Dear colleague,

Pairs of line widths in a two-colour resist, taken at several powers of the inhibiting ring, determine the spot size, the threshold relative to the writing dose and, given the ring's radius, the inhibition intensity scale. I show this on readings made up for the exercise and rounded as data are, so the inferred parameters belong to a model resist.

**The readings**

A Gaussian spot at 473 nm initiates polymerisation, and a coaxial ring of power $P$ at 364 nm inhibits it. At fixed writing power, each $P$ gives an isolated line of width $w_1$ at scan speed $v$ and another of width $w_2$ at $v/2$.

| $P$ (mW) | $w_1$ (nm) | $w_2$ (nm) |
|---|---|---|
| 0 | 340 | 416 |
| 0.2 | 151 | 207 |
| 0.4 | 99 | 144 |
| 0.8 | 53 | 96 |

Each width has an independent standard error $\sigma$ = 2 nm, rounding included. A separate calibration puts the ring's maximum at radius $R$ = 1000 nm, with error $\sigma_R$ = 20 nm. I take powers and speeds as error-free and propagate errors to first order.

**The model**

Let the resist be thin and respond locally and instantly. Its initiation rate is proportional to the writing intensity, a Gaussian of full width at half maximum (FWHM) $d_0$, times $e^{-I/I_s}$, where $I$ is the inhibiting intensity. For the ring I take

$$I(r)=I_m\frac{r^2}{R^2}\,e^{1-r^2/R^2},\qquad P=\int_0^\infty I\,2\pi r\,dr=\pi eR^2I_m .$$

For $r\ll R$ this becomes $I=I_mb^2r^2$ with $b^2=e/R^2$. I adopt this parabola and check it below. The exponents then add, and the rate is again Gaussian:

$$G(r)=G_0\exp\left[-\left(\frac{4\ln2}{d_0^2}+\frac{b^2I_m}{I_s}\right)r^2\right]=G_0\,2^{-4r^2/d^2},$$

with effective FWHM

$$d=\frac{d_0}{\sqrt{1+b^2d_0^2I_m/(4\ln2\;I_s)}} .$$

Since $b^2I_m=P/(\pi R^4)$, the quantity $u=1/d^2$ is linear in power:

$$u=A+sP,\qquad A=\frac1{d_0^2},\qquad s=\frac{1}{4\pi\ln2\;R^4I_s}.$$

Scanning along $y$ deposits, at distance $x$ from the track, the dose

$$D(x)=\frac1v\int_{-\infty}^{\infty}G\,dy=\frac{G_0d}{v}\sqrt{\frac{\pi}{4\ln2}}\;2^{-4x^2/d^2}.$$

Let the resist remain wherever $D$ exceeds a fixed threshold $D_t$. Define the length $d_t=(vD_t/G_0)\sqrt{4\ln2/\pi}$, so that $D/D_t=(d/d_t)\,2^{-4x^2/d^2}$. Halving the speed doubles the dose, and setting $D=D_t$ at $x=w/2$ gives, for $d>d_t$,

$$w_1^2=d^2\log_2\frac{d}{d_t},\qquad w_2^2=w_1^2+d^2 .$$

**Inverting each pair**

The threshold cancels in the difference of squares:

$$d^2=w_2^2-w_1^2,\qquad d_t=d\;2^{-w_1^2/d^2}.$$

Differentiation gives $\delta(d^2)=2w_2\,\delta w_2-2w_1\,\delta w_1$. Adding the independent contributions in quadrature,

$$\sigma_d=\frac{\sigma\sqrt{w_1^2+w_2^2}}{d},\qquad \sigma_u=\frac{2\sigma_d}{d^3}.$$

The error of $d_t$ follows in the same way from

$$\delta\ln d_t=\frac{w_2}{d^2}\left(1+2\ln2\,\frac{w_1^2}{d^2}\right)\delta w_2-\frac{w_1}{d^2}\left(1+2\ln2\,\frac{w_2^2}{d^2}\right)\delta w_1 .$$

| $P$ (mW) | $d$ (nm) | $d_t$ (nm) |
|---|---|---|
| 0 | 239.7 ± 4.5 | 59.4 ± 4.9 |
| 0.2 | 141.6 ± 3.6 | 64.4 ± 5.1 |
| 0.4 | 104.6 ± 3.3 | 56.2 ± 5.0 |
| 0.8 | 80.0 ± 2.7 | 59.1 ± 4.1 |

The model requires a single $d_t$, and the four values agree within their errors. The inverse-variance mean of their logarithms gives $d_t$ = 59.8 ± 2.4 nm.

**Fitting the power dependence**

With weights $p_i=1/\sigma_{u,i}^2$, define $S_k=\sum_ip_iP_i^k$, $T_k=\sum_ip_iP_i^ku_i$ and $\Delta=S_0S_2-S_1^2$. Minimising $\chi^2=\sum_ip_i(u_i-A-sP_i)^2$ gives

$$A=\frac{S_2T_0-S_1T_1}{\Delta},\qquad s=\frac{S_0T_1-S_1T_0}{\Delta}.$$

At fixed weights, $\partial A/\partial u_i=p_i(S_2-S_1P_i)/\Delta$ and $\partial s/\partial u_i=p_i(S_0P_i-S_1)/\Delta$. Summing their squares and products with the variances $1/p_i$ yields

$$\sigma_A^2=\frac{S_2}{\Delta},\qquad\sigma_s^2=\frac{S_0}{\Delta},\qquad\operatorname{cov}(A,s)=-\frac{S_1}{\Delta}.$$

I find $A$ = 17.34 ± 0.65 µm⁻² and $s$ = 173 ± 8 µm⁻² mW⁻¹, with $\chi^2$ = 1.4 for two degrees of freedom. The errors carry into the parameters as

$$\frac{\sigma_{d_0}}{d_0}=\frac{\sigma_A}{2A},\qquad\left(\frac{\sigma_{I_s}}{I_s}\right)^2=\left(\frac{\sigma_s}{s}\right)^2+\left(\frac{4\sigma_R}{R}\right)^2 .$$

The results are $d_0$ = 240.2 ± 4.5 nm and $I_s$ = 66 ± 6 W/cm². The slope fixes the product $R^4I_s$, so the calibration enters $I_s$ with a fourth power. Its share, 8.0 %, exceeds the slope's 4.7 %.

**Checks and consequences**

The three inferred parameters reproduce the eight readings with a root-mean-square residual of 1.1 nm. The full ring lies below its parabola, so it inhibits less and widens the lines. Integrating the dose numerically with the full ring and these parameters, I find that each of the six inhibited lines widens by less than $\sigma$.

The fitted FWHM needs no value of $R$, and its error follows from $\sigma_u^2=(S_2-2PS_1+P^2S_0)/\Delta$. At 0.8 mW it is 80.2 ± 1.6 nm, narrower than $d_0$ by a factor of 3.0. The reading $w_1$ shrinks by the larger factor 6.4, because the peak dose, proportional to $d$, also sinks towards the threshold. At speed $v$ the line vanishes when $d=d_t$, that is at $P=(d_t^{-2}-A)/s$, which the central values put at 1.5 mW.

The widths $w_1$, $w_2$ and $d$ are plotted against the ring's power, with the readings as points and the model as curves for the fitted $A$ and $s$ and $d_t$ = 59.8 nm. Beyond the last reading at 0.8 mW the curves are extrapolations. The width $w_1$ drops to zero where $d$ crosses $d_t$, while the line written at $v/2$ survives there with $w_2=d_t$.

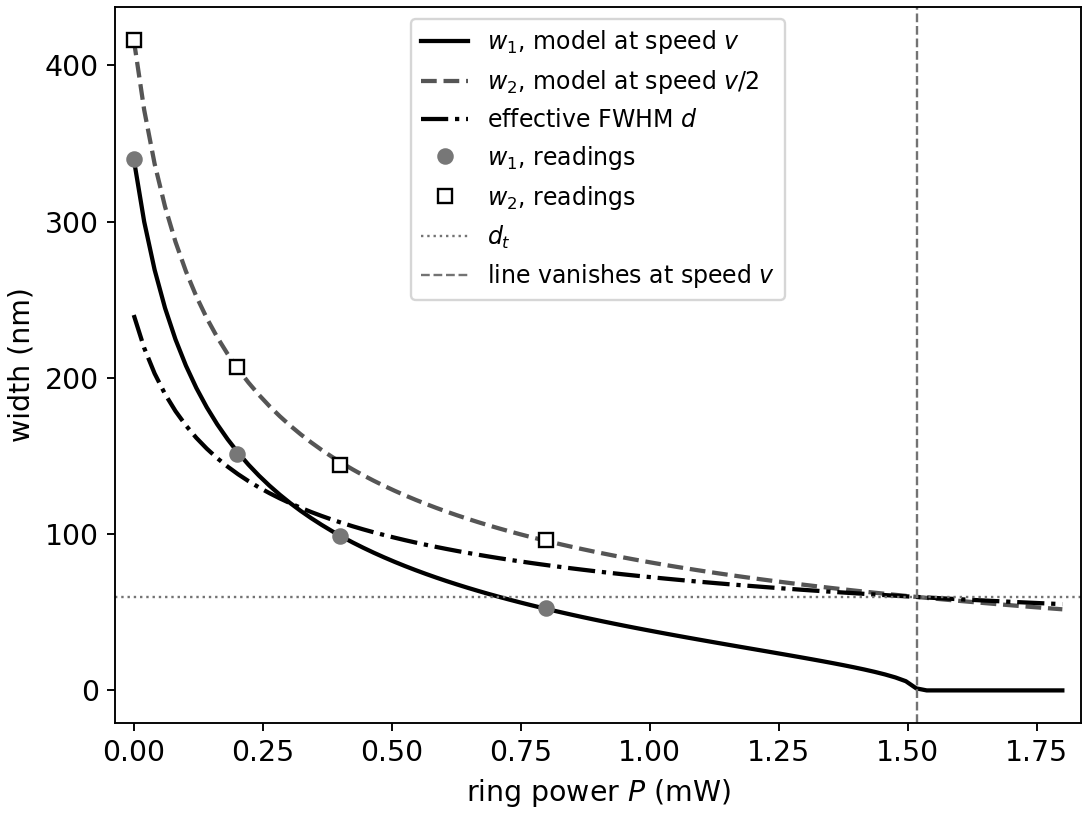

With best regards